# Soret steady state and heat of transfer of a dissolved salt

## Problem

Aqueous NaCl fills a closed cell between plane walls at $x=0$ (cold) and $x=L$ (hot). The molality is uniform at first. At $t=0$ a linear temperature profile is imposed and then held. No current passes.

**Given**

| Quantity | Value |
|---|---|
| mean molality $\bar m$ | 0.01 mol/kg |
| mean temperature $T$ | 298.15 K |
| wall separation $L$ | 1 mm |
| temperature difference $\Delta T$ | 10 K |
| mass of a water molecule | 18.015 amu |

**Assumed parameters of the model solution**

| Quantity | Assumed value |
|---|---|
| mass of water per volume of solution, $\rho_0$ | 1000 kg/m³ |
| relative permittivity of the solvent, $\varepsilon_r$ | 80 |
| heat of transfer of the cation, $Q_+^*$ | 3.0 kJ/mol |
| heat of transfer of the anion, $Q_-^*$ | 0.5 kJ/mol |
| cation–water Stefan–Maxwell diffusivity, $\mathcal D_{+0}$ | 1.3 × 10⁻⁹ m²/s |
| anion–water Stefan–Maxwell diffusivity, $\mathcal D_{-0}$ | 2.0 × 10⁻⁹ m²/s |

**Find**

- (a) the Soret coefficient $s_T=-\mathrm d\ln m/\mathrm dT$ of the steady state;
- (b) the steady molalities at the two walls;
- (c) the time constant of the approach, and the fraction of the final molality difference present after one time constant;
- (d) the Dufour heat flux at mid-cell just after the temperature has been made uniform, with the steady molality profile still in place.

**Premises.** One-dimensional transport without convection; uniform pressure; local electroneutrality; complete dissociation; linear flux laws; no magnetic field. $\rho_0$, $D$ and $s_T$ are constants, the last two evaluated at $T$ and $\bar m$. The activity coefficient follows the Debye–Hückel limiting law. All numerical results belong to this model solution.

**Conventions.** Index 0 is water. Fluxes are relative to water: $J_i=c_i(v_i-v_0)$. One formula unit gives $\nu_+$ cations and $\nu_-$ anions, $\nu=\nu_++\nu_-$; for NaCl $\nu_+=\nu_-=1$. The electrochemical potential is $\tilde\mu_i=\mu_i+z_iF\phi$. Its isothermal gradient is

$$(\nabla\tilde\mu_i)_T=\nabla\tilde\mu_i+\bar S_i\nabla T ,$$

with $\bar S_i$ the partial molar entropy. The heat flux $J_q$ excludes the partial molar enthalpies carried by the ions. Positive $s_T$ means that the salt gathers at the cold wall.

## Solution

### 1. Onsager–Stefan–Maxwell equations with thermal forces

Entropy production at uniform pressure:

$$T\sigma=-J_q\frac{\nabla T}{T}-\sum_{i=\pm}J_i(\nabla\tilde\mu_i)_T .$$

The force balance on ion $i$, with a thermal force added, defines $Q_i^*$ in the solvent frame:

$$c_i\left[(\nabla\tilde\mu_i)_T+Q_i^*\frac{\nabla T}{T}\right]=\sum_{j\ne i}K_{ij}(v_j-v_i),\qquad K_{ij}=K_{ji}=\frac{RT\,c_ic_j}{c_{\rm tot}\mathcal D_{ij}} .$$

The sum includes water. $c_{\rm tot}$ is the total concentration of ions and water.

### 2. Steady state

Zero current and zero salt flux give $J_+=J_-=0$. Then $v_+=v_-=v_0$, and every friction term vanishes:

$$(\nabla\tilde\mu_i)_T=-Q_i^*\frac{\nabla T}{T}.$$

Multiply by $\nu_i$ and add. The potential $\phi$ cancels because $\nu_+z_++\nu_-z_-=0$. With $\mu_e=\nu_+\tilde\mu_++\nu_-\tilde\mu_-$,

$$(\nabla\mu_e)_T=-Q^*\frac{\nabla T}{T},\qquad Q^*=\nu_+Q_+^*+\nu_-Q_-^* .$$

At fixed $T$ and pressure the composition part of $\mu_e$ is $\nu RT\ln(m\gamma_\pm)$, so

$$(\nabla\mu_e)_T=\nu RT\,\Theta\,\nabla\ln m,\qquad \Theta=1+\frac{\mathrm d\ln\gamma_\pm}{\mathrm d\ln m}.$$

Equate the two expressions:

$$\boxed{\,s_T=-\frac{\mathrm d\ln m}{\mathrm dT}=\frac{Q^*}{\nu RT^2\,\Theta}\,}$$

### 3. Part (a): numbers

**Activity factor.** For a 1:1 salt the limiting law reads

$$\ln\gamma_\pm=-\frac{e^2\kappa}{8\pi\varepsilon_r\varepsilon_0k_BT},\qquad \kappa^2=\frac{2e^2N_A\rho_0m}{\varepsilon_r\varepsilon_0k_BT}.$$

Since $\kappa\propto\sqrt m$, $\mathrm d\ln\gamma_\pm/\mathrm d\ln m=\tfrac12\ln\gamma_\pm$.

- Screening length: $1/\kappa$ = 3.07 nm.
- $\ln\gamma_\pm$ = −0.114.
- $\Theta=1+\tfrac12\ln\gamma_\pm$ = 0.943.

**Heat of transfer of the salt.** $Q^*=Q_+^*+Q_-^*$ = 3.50 kJ/mol.

**Soret coefficient.** The units are (J/mol)/[(J/(mol K)) K²] = 1/K:

$s_T$ = (3500 J/mol) / [2 × (8.314 J/(mol K)) × (298.15 K)² × 0.943]

**$s_T$ = 0.00251 1/K.**

Setting $\Theta=1$ would give 0.00237 1/K. The activity factor raises $s_T$ because $\Theta<1$ here.

### 4. Part (b): steady profile

Let $G=\Delta T/L$ and $y=s_T\Delta T$. With constant $s_T$, the steady condition $\mathrm d\ln m/\mathrm dx=-s_TG$ gives an exponential. The closed cell conserves salt, so the mean of $m$ over $x$ stays $\bar m$:

$$m(x)=\bar m\,\frac{y\,e^{-yx/L}}{1-e^{-y}},\qquad m(0)-m(L)=\bar m\,y .$$

- $y$ = (0.00251 1/K)(10 K) = 0.0251.
- **Cold wall: $m(0)$ = 0.01013 mol/kg.**
- **Hot wall: $m(L)$ = 0.009875 mol/kg.**
- Difference: 2.51 × 10⁻⁴ mol/kg.

### 5. Part (c): approach to the steady state

**Salt flux.** At zero current both ions move at one velocity, $v_+=v_-=v_e$, and the ion–ion friction drops out. Let $c=\rho_0m$ be the salt concentration, so $c_i=\nu_ic$. Adding the two force balances gives

$$c\left[(\nabla\mu_e)_T+Q^*\frac{\nabla T}{T}\right]=-(K_{+0}+K_{-0})(v_e-v_0).$$

With $J_e=c(v_e-v_0)$ and the results of section 2,

$$J_e=-\rho_0D\left(\nabla m+s_Tm\nabla T\right),\qquad D=\frac{c\,\nu RT\,\Theta}{K_{+0}+K_{-0}} .$$

Insert $K_{i0}$:

$$D=\frac{\nu\,\Theta\,(c_{\rm tot}/c_0)}{\nu_+/\mathcal D_{+0}+\nu_-/\mathcal D_{-0}},\qquad \frac{c_{\rm tot}}{c_0}=1+\nu mM_0 ,$$

where $M_0$ is the molar mass of water.

- $c_{\rm tot}/c_0$ = 1.00036.
- $D$ = 1.49 × 10⁻⁹ m²/s.

**Modes.** Constant $\rho_0$ and closed walls keep the water at rest, so $\rho_0\,\partial_tm=-\partial_xJ_e$. Differentiate the flux law in time, with $a=s_TG/2$:

$$\partial_tJ_e=D\left(\partial_x^2J_e+2a\,\partial_xJ_e\right),\qquad J_e(0,t)=J_e(L,t)=0 .$$

The solutions are

$$J_e\propto e^{-ax}\sin\frac{n\pi x}{L}\,e^{-k_nt},\qquad k_n=D\left(\frac{n^2\pi^2}{L^2}+a^2\right),\quad n=1,2,\dots$$

All modes decay, so the flux tends to zero and the steady state of section 2 is reached. The initial flux is uniform and nonzero. Its $n=1$ coefficient is proportional to $\int_0^Le^{ax}\sin(\pi x/L)\,\mathrm dx>0$, so the slowest mode is present. Its time constant is

$$\tau=\frac1{k_1}=\frac{L^2}{\pi^2D}\,\frac1{1+(y/2\pi)^2}.$$

Here $(y/2\pi)^2$ = 1.6 × 10⁻⁵, which is below $10^{-4}$. Hence

$$\boxed{\,\tau\simeq\frac{L^2}{\pi^2D}\,}$$

With units m²/(m²/s) = s:

$\tau$ = (0.00100 m)² / [π² × (1.49 × 10⁻⁹ m²/s)]

**$\tau$ = 68.2 s.**

**Fraction after one time constant.** Replace $m$ by $\bar m$ in the thermal term of the flux. This sets $a=0$ in the mode equation. The initial flux is $J_0=-\rho_0Ds_TG\bar m$, and its sine series gives

$$J_e=J_0\sum_{n\ \rm odd}\frac{4}{n\pi}\sin\frac{n\pi x}{L}\,e^{-n^2t/\tau}.$$

In this approximation $-\partial_xm=J_e/(\rho_0D)+s_TG\bar m$. Integrate over the cell:

$$\frac{m(0,t)-m(L,t)}{\bar m\,y}=1-\frac{8}{\pi^2}\sum_{n\ \rm odd}\frac{e^{-n^2t/\tau}}{n^2}.$$

At $t=0$ the sum is $\pi^2/8$ and the difference vanishes, as required. At $t=\tau$ **the fraction is 0.70.**

The plot below shows this fraction against $t/\tau$ on a logarithmic time axis, for the full series and for its $n=1$ term alone, both with $a=0$. At early times the single term lies too high, since it starts from $1-8/\pi^2$ = 0.19 instead of zero. The two curves merge before $t=\tau$, and from there on the slowest mode alone describes the approach.

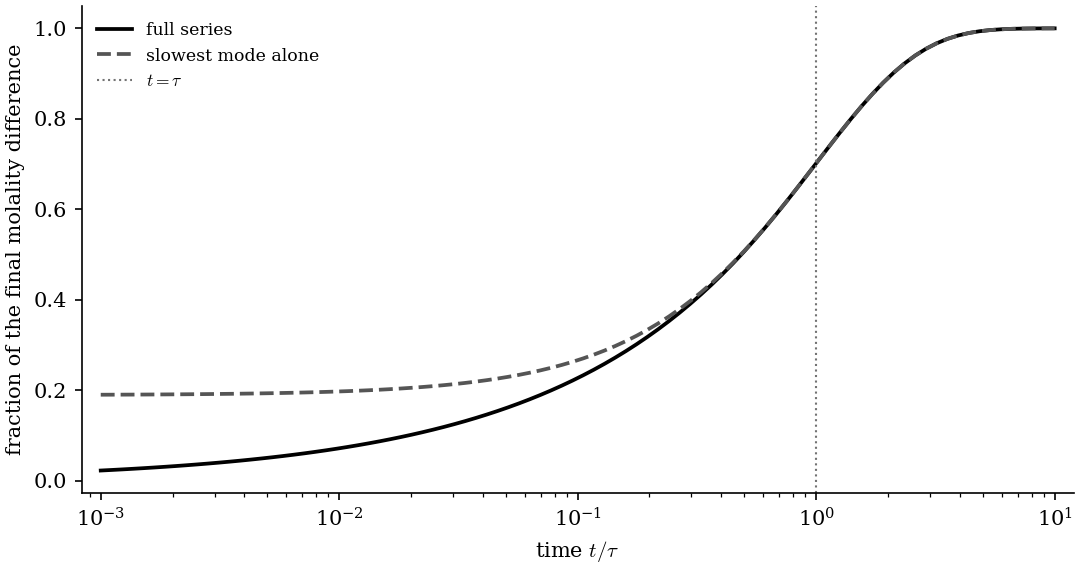

### 6. Part (d): Dufour heat flux

**Matter coefficients.** Write $u_i=v_i-v_0$. The two force balances become

$$c_i\left[(\nabla\tilde\mu_i)_T+Q_i^*\frac{\nabla T}{T}\right]=-\sum_jM_{ij}u_j,\qquad
M=\begin{pmatrix}K_{+0}+K_{+-}&-K_{+-}\\-K_{+-}&K_{-0}+K_{+-}\end{pmatrix}.$$

For invertible $M$,

$$J_i=-\sum_jL_{ij}\left[(\nabla\tilde\mu_j)_T+Q_j^*\frac{\nabla T}{T}\right],\qquad L_{ij}=c_i(M^{-1})_{ij}c_j=L_{ji}.$$

The coefficient of $-\nabla T/T$ in $J_i$ is $L_{iq}=\sum_jL_{ij}Q_j^*$.

**Reciprocity.** The heat law is

$$J_q=-\sum_iL_{qi}(\nabla\tilde\mu_i)_T-L_{qq}\frac{\nabla T}{T}.$$

Onsager's relation $L_{qi}=L_{iq}$ and elimination of the potential gradients give

$$J_q=\sum_iQ_i^*J_i-\Big(L_{qq}-\sum_{ij}Q_i^*L_{ij}Q_j^*\Big)\frac{\nabla T}{T}.$$

At zero current $J_i=\nu_iJ_e$. At uniform temperature the last term vanishes:

$$\boxed{\,J_q=Q^*J_e\,}$$

The same $Q^*$ sets the Soret separation and the Dufour heat.

**Numbers.** With $\nabla T=0$ and the steady profile still in place, $J_e=-\rho_0D\,\partial_xm=\rho_0Ds_TG\,m(x)$. At mid-cell

$$m(L/2)=\bar m\,\frac{y/2}{\sinh(y/2)} .$$

- $G$ = 1.00 × 10⁴ K/m.
- $J_e$, in (kg/m³)(m²/s)(1/K)(K/m)(mol/kg) = mol/(m² s): 3.73 × 10⁻⁷ mol/(m² s).
- $J_q$ = (3500 J/mol) × (3.73 × 10⁻⁷ mol/(m² s)).

**$J_q$ = 0.00131 W/m².**

Both fluxes point along $+x$, towards the wall that was hot: the salt flows back down its molality gradient and carries the heat of transfer with it.

## Results

| Part | Result |
|---|---|
| (a) | $s_T$ = 0.00251 1/K |
| (b) | 0.01013 mol/kg (cold), 0.009875 mol/kg (hot) |
| (c) | $\tau$ = 68.2 s; fraction 0.70 at $t=\tau$ |
| (d) | $J_q$ = 0.00131 W/m² |